## Uniform coating and effective sticking of a spherical cavity

A spherical pore of radius $R$ lies just below the flat outer surface of a dielectric and is cut by that surface, so that a spherical cap is missing and a flat circular opening takes its place. Aluminium vapour enters through the opening, and each atom that strikes the wall either sticks or is re-emitted. With the conventions below, the rate of deposition per unit wall area is the same at every point of the wall:

$$
G=\frac{s f}{s+(1-s)f}\,J_0 .
$$

Two wall zones suffice to find the average rate on each zone, because the exchange of atoms between parts of a sphere closes exactly on zone averages. Uniformity within each zone follows from the integral equation below.

### Conventions and premises

- $f$ is the area of the missing cap divided by the area $4\pi R^2$ of the full sphere, with $0<f<1$. The wall has area $4\pi R^2(1-f)$.
- $J_0$ is the impinging flux: the number of atoms that cross the flat opening inward, per unit area of the opening and per unit time. It is uniform over the opening.
- The inflow obeys the cosine law. Per unit solid angle, the flux through the opening at angle $\theta$ to its normal is $J_0\cos\theta/\pi$.
- $s$ is the probability that an atom sticks at a wall impact, with $0\le s\le 1$. It is the same at every impact and at every point of the wall.
- An atom that does not stick leaves from the point of impact, without delay, with probability $\cos\theta/\pi$ per unit solid angle about the inward normal (diffuse re-emission).
- Atoms fly in straight lines without collisions, those that leave through the opening do not return, and the shape of the cavity is held fixed.

The numerical case has $f=$ 0.1 and an assumed sticking probability $s=$ 0.9. The resulting numbers are those of this model pore.

### Two facts about the sphere

**Exchange between wall elements.** Take two points on the sphere, joined by a chord of length $d$. The chord and the two radii form an isosceles triangle, so the chord makes the same angle $\theta$ with both inward normals, and $d=2R\cos\theta$. An atom re-emitted at the first point lands on an area element $dA'$ at the second with probability

$$
\frac{\cos\theta}{\pi}\,\frac{\cos\theta\,dA'}{d^2}
=\frac{\cos^2\theta\,dA'}{4\pi R^2\cos^2\theta}
=\frac{dA'}{4\pi R^2}.
$$

The angle cancels. A re-emitted atom therefore reaches any part of the sphere with a probability equal to that part's share of the sphere area, wherever it started. If the part is the missing cap, the atom passes through the opening and escapes. The escape probability per re-emission is $f$.

**Direct flux from the opening.** A wall point receives atoms from the directions that pass through the opening. Under the cosine law, the flux per unit solid angle and per unit area normal to the direction of flight is $J_0/\pi$, and it is constant along a ray. The direct flux at the wall point is therefore

$$
J_{\rm dir}=\frac{J_0}{\pi}\int_{\rm opening}\cos\theta'\,d\Omega',
$$

where $\theta'$ is measured from the inward normal at the wall point. Every line from the wall point through the flat opening goes on to meet the missing cap, and every line to the cap crosses the opening. The two thus fill the same solid angle, and the integral may be taken over the cap. There $\cos\theta'\,d\Omega'=\cos^2\theta'\,dA/d^2=dA/(4R^2)$, so that

$$
J_{\rm dir}=\frac{J_0}{\pi}\,\frac{4\pi R^2 f}{4R^2}=fJ_0 .
$$

The direct flux is uniform over the wall.

### The two-zone model

A single zone gives an average flux and leaves uniformity untested. Two zones are the smallest number for which the fluxes could differ. Let zone b be the lower half of the sphere, opposite the opening, and let zone t be the rest of the wall, between the equator and the rim. For $f<1/2$ their shares of the full sphere area are

$$
w_b=\tfrac12,\qquad w_t=\tfrac12-f,\qquad w_b+w_t=1-f .
$$

Let $x_b$ and $x_t$ be the average fluxes that strike the two zones, in units of $J_0$. Zone $j$ re-emits atoms at the rate $(1-s)x_jJ_0\,4\pi R^2w_j$. A share $w_i$ of them lands on zone $i$, which has area $4\pi R^2w_i$. Division by this area removes $w_i$, and the balance of each zone reads

$$
\begin{aligned}
x_b&=f+(1-s)(w_bx_b+w_tx_t),\\
x_t&=f+(1-s)(w_bx_b+w_tx_t).
\end{aligned}
$$

In matrix form,

$$
\begin{pmatrix}1-(1-s)w_b&-(1-s)w_t\\-(1-s)w_b&1-(1-s)w_t\end{pmatrix}
\begin{pmatrix}x_b\\x_t\end{pmatrix}
=\begin{pmatrix}f\\f\end{pmatrix}.
$$

The products $(1-s)^2w_bw_t$ cancel in the determinant, which becomes

$$
D=1-(1-s)(w_b+w_t)=1-(1-s)(1-f)=s+(1-s)f .
$$

Since $f>0$, $D$ is positive for every $s$ from 0 to 1, and the solution is unique. The inverse matrix is

$$
\frac1D\begin{pmatrix}1-(1-s)w_t&(1-s)w_t\\(1-s)w_b&1-(1-s)w_b\end{pmatrix}.
$$

Each of its rows sums to $1/D$. Applied to the equal sources $f$, it gives

$$
x_b=x_t=x=\frac{f}{s+(1-s)f}.
$$

Both zones receive the same average flux, and a fraction $s$ of it sticks. The average deposition rate on either zone is therefore $sxJ_0$, which equals the stated $G$. The individual shares $w_b$ and $w_t$ have dropped out. The same algebra holds for any other division of the wall into two zones, because it uses their sum $1-f$.

### Effective sticking of the opening

Seen from outside, the opening acts as a flat patch that captures a fraction $s_{\rm eff}$ of the atoms entering it. To find this fraction, the area of the flat opening is needed. Let $\alpha$ be the polar angle of the rim, measured at the centre of the sphere from the axis through the opening. The cap area $2\pi R^2(1-\cos\alpha)=4\pi R^2f$ gives $\cos\alpha=1-2f$, and the opening has the area

$$
\pi R^2\sin^2\alpha=4\pi R^2f(1-f).
$$

The deposition rate on the whole wall, divided by the rate of entry, is therefore

$$
s_{\rm eff}=\frac{G\,4\pi R^2(1-f)}{J_0\,4\pi R^2f(1-f)}
=\frac{s}{s+(1-s)f}.
$$

The history of one atom gives the same fraction. After entry it strikes the wall. At each impact it sticks with probability $s$, escapes with probability $(1-s)f$, or strikes the wall again with probability $(1-s)(1-f)$. The probability that it finally sticks is the geometric series

$$
s\sum_{n=0}^{\infty}\big[(1-s)(1-f)\big]^n=\frac{s}{1-(1-s)(1-f)}=s_{\rm eff}.
$$

The same series without the factor $s$ is the mean number of wall impacts per entering atom, $1/D$.

### Numbers for the aluminium pore

The solution of the two-zone equations with the stated $f$ and $s$ is as follows.

| Quantity | Expression | Value |
|---|---|---|
| Share of the lower zone | $w_b$ | 0.500 |
| Share of the upper zone | $w_t$ | 0.400 |
| Determinant | $D$ | 0.910 |
| Flux on either zone | $x=f/D$ | 0.110 |
| Deposition rate over impinging flux | $G/J_0=sf/D$ | 0.0989 |
| Effective sticking | $s_{\rm eff}=s/D$ | 0.989 |
| Escape probability | $(1-s)f/D$ | 0.0110 |
| Mean number of wall impacts | $1/D$ | 1.10 |

The last two probabilities in the table, for sticking and escape, add up to one, since $s+(1-s)f=D$.

A film thickness follows once the wall is compared with the flat outer surface. Let that surface receive the flux $J_0$ and have the same sticking probability, so that it collects $sJ_0$ atoms per unit area and time. Let both films have the same volume per atom, and define thickness as deposited volume per unit area of the original surface. The ratio of wall thickness to outer thickness is then

$$
\frac{G}{sJ_0}=x=\frac{f}{s+(1-s)f}.
$$

For an outer film of 10 nm, the wall film is 1.10 nm thick. In a pore with an assumed radius of 200 nm, the opening has the radius $2R\sqrt{f(1-f)}=$ 120 nm, and the wall film is thinner than $R/100$. The radius $R$ itself does not enter the thickness ratio.

### Comparison with the general statement

For a flux $J(\mathbf r)$ that may vary from point to point, the two facts about the sphere give the integral equation

$$
J(\mathbf r)=fJ_0+\frac{1-s}{4\pi R^2}\int_{\rm wall}J(\mathbf r')\,dA' .
$$

The right-hand side does not depend on $\mathbf r$. Every solution is therefore a constant $J$, and the integral equals $4\pi R^2(1-f)J$. This leaves

$$
J=fJ_0+(1-s)(1-f)J,\qquad J=\frac{f}{s+(1-s)f}\,J_0 ,
$$

which is the flux of the two-zone model for all $f<1/2$ and all $s$. The agreement has a definite cause. Averaging the integral equation over zone b or zone t reproduces the two balances without approximation, because the integral contains the flux through its zone averages alone. The general equation adds one piece of information: the flux is uniform within each zone as well as equal between them. It also covers $1/2\le f<1$, where the division at the equator is unavailable.

Two limits show the range of the result. For $s=1$ there is no re-emission, and the wall receives the direct flux $fJ_0$. As $s\to0$ the wall flux tends to $J_0$, and the mean number of impacts tends to $1/f$. Between these limits $D$ rises linearly with $s$, with slope $1-f$, so the thickness ratio $x$ falls steadily from 1 to $f$.

### What two of the premises contribute

**Collimated inflow.** Replace the cosine inflow by a beam parallel to the axis, with the same flux $J_0$ through the opening, and keep the diffuse re-emission. For $f<1/2$ the whole beam lands in zone b, on the part of the wall within the angle $\alpha$ of the lowest point. At angle $\psi$ from that point the direct flux is $J_0\cos\psi$. Its average over the lower half of the sphere, in units of $J_0$, is

$$
\frac{1}{2\pi R^2}\int_0^\alpha\cos\psi\;2\pi R^2\sin\psi\,d\psi
=\tfrac12\sin^2\alpha=2f(1-f).
$$

The sources in the two balances are now $2f(1-f)$ and 0. With the inverse matrix found above,

$$
x_t=\frac{(1-s)f(1-f)}{D},\qquad x_b=2f(1-f)+x_t .
$$

For the pore considered here, $x_b=$ 0.190 and $x_t=$ 0.00989, whereas cosine inflow gives 0.110 on both zones. The difference $x_b-x_t=2f(1-f)$ does not depend on $s$: re-emission adds the same flux everywhere and leaves the pattern of the direct flux in place. Uniform coating at every $s$ thus rests on the cosine inflow as well as on the shape of the cavity.

Re-emission leaves the difference $x_b-x_t$ of the collimated beam unchanged, as the average wall fluxes plotted against $s$ show for $f=$ 0.1. The two beam curves fall with increasing $s$ but keep the same vertical distance, and the common flux for cosine inflow lies between them.

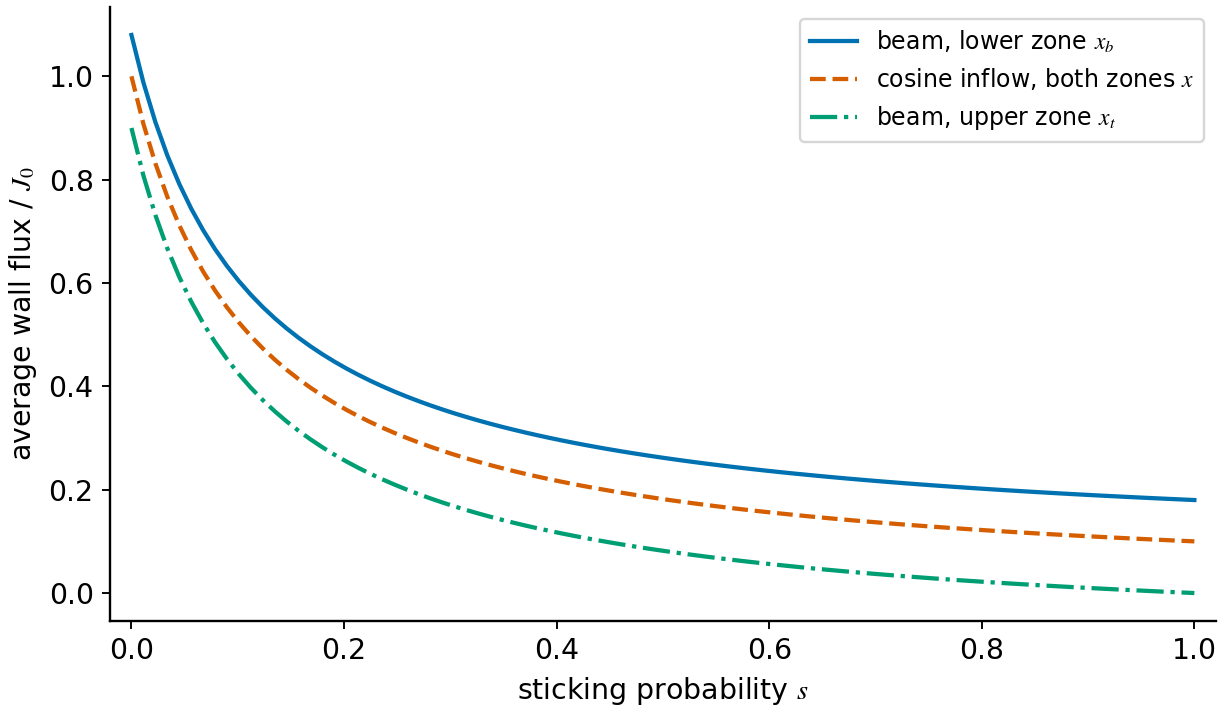

The effective sticking is unchanged. The total flux on the wall is proportional to

$$
w_bx_b+w_tx_t=f(1-f)+(1-f)\frac{(1-s)f(1-f)}{D}=\frac{f(1-f)}{D},
$$

which equals the value $(1-f)x$ for cosine inflow. The history of a single atom explains this equality, since the probabilities of sticking and escape do not depend on where the first impact occurs.

**Unequal sticking.** Return to cosine inflow and let the two zones have different sticking probabilities $s_b$ and $s_t$. Both balances become

$$
x_i=f+(1-s_b)w_bx_b+(1-s_t)w_tx_t ,
$$

with the same right-hand side for $i=b$ and $i=t$. The impinging flux is still uniform, and

$$
x=\frac{f}{f+s_bw_b+s_tw_t}.
$$

The deposition rates $s_bxJ_0$ and $s_txJ_0$ now differ in the ratio $s_b/s_t$. With $s_b=$ 0.9 and an assumed $s_t=$ 0.5, the common flux is $x=$ 0.133, and the deposition rates in units of $J_0$ are 0.120 on the lower zone and 0.0667 on the upper zone. Uniform sticking is therefore the premise that turns a uniform flux into a uniform coating.

### Exercises

**1.** Find the sticking probability at which the wall film is half as thick as the film on the flat outer surface, for cosine inflow and $f<1/2$.

*Solution.* The condition $f/[s+(1-s)f]=1/2$ gives $s(1-f)+f=2f$, hence $s=f/(1-f)$. For $f=$ 0.1 this is $s=$ 0.111.

**2.** Which share of the coating consists of atoms that stuck at their first wall impact?

*Solution.* For $s>0$, the first impacts deposit $sfJ_0$ per unit area and time, and all impacts together deposit $sfJ_0/D$. The share is $D=s+(1-s)f$, which is 0.910 for the aluminium pore. The first deposit and the total are both uniform, so this share is the same at every point of the wall.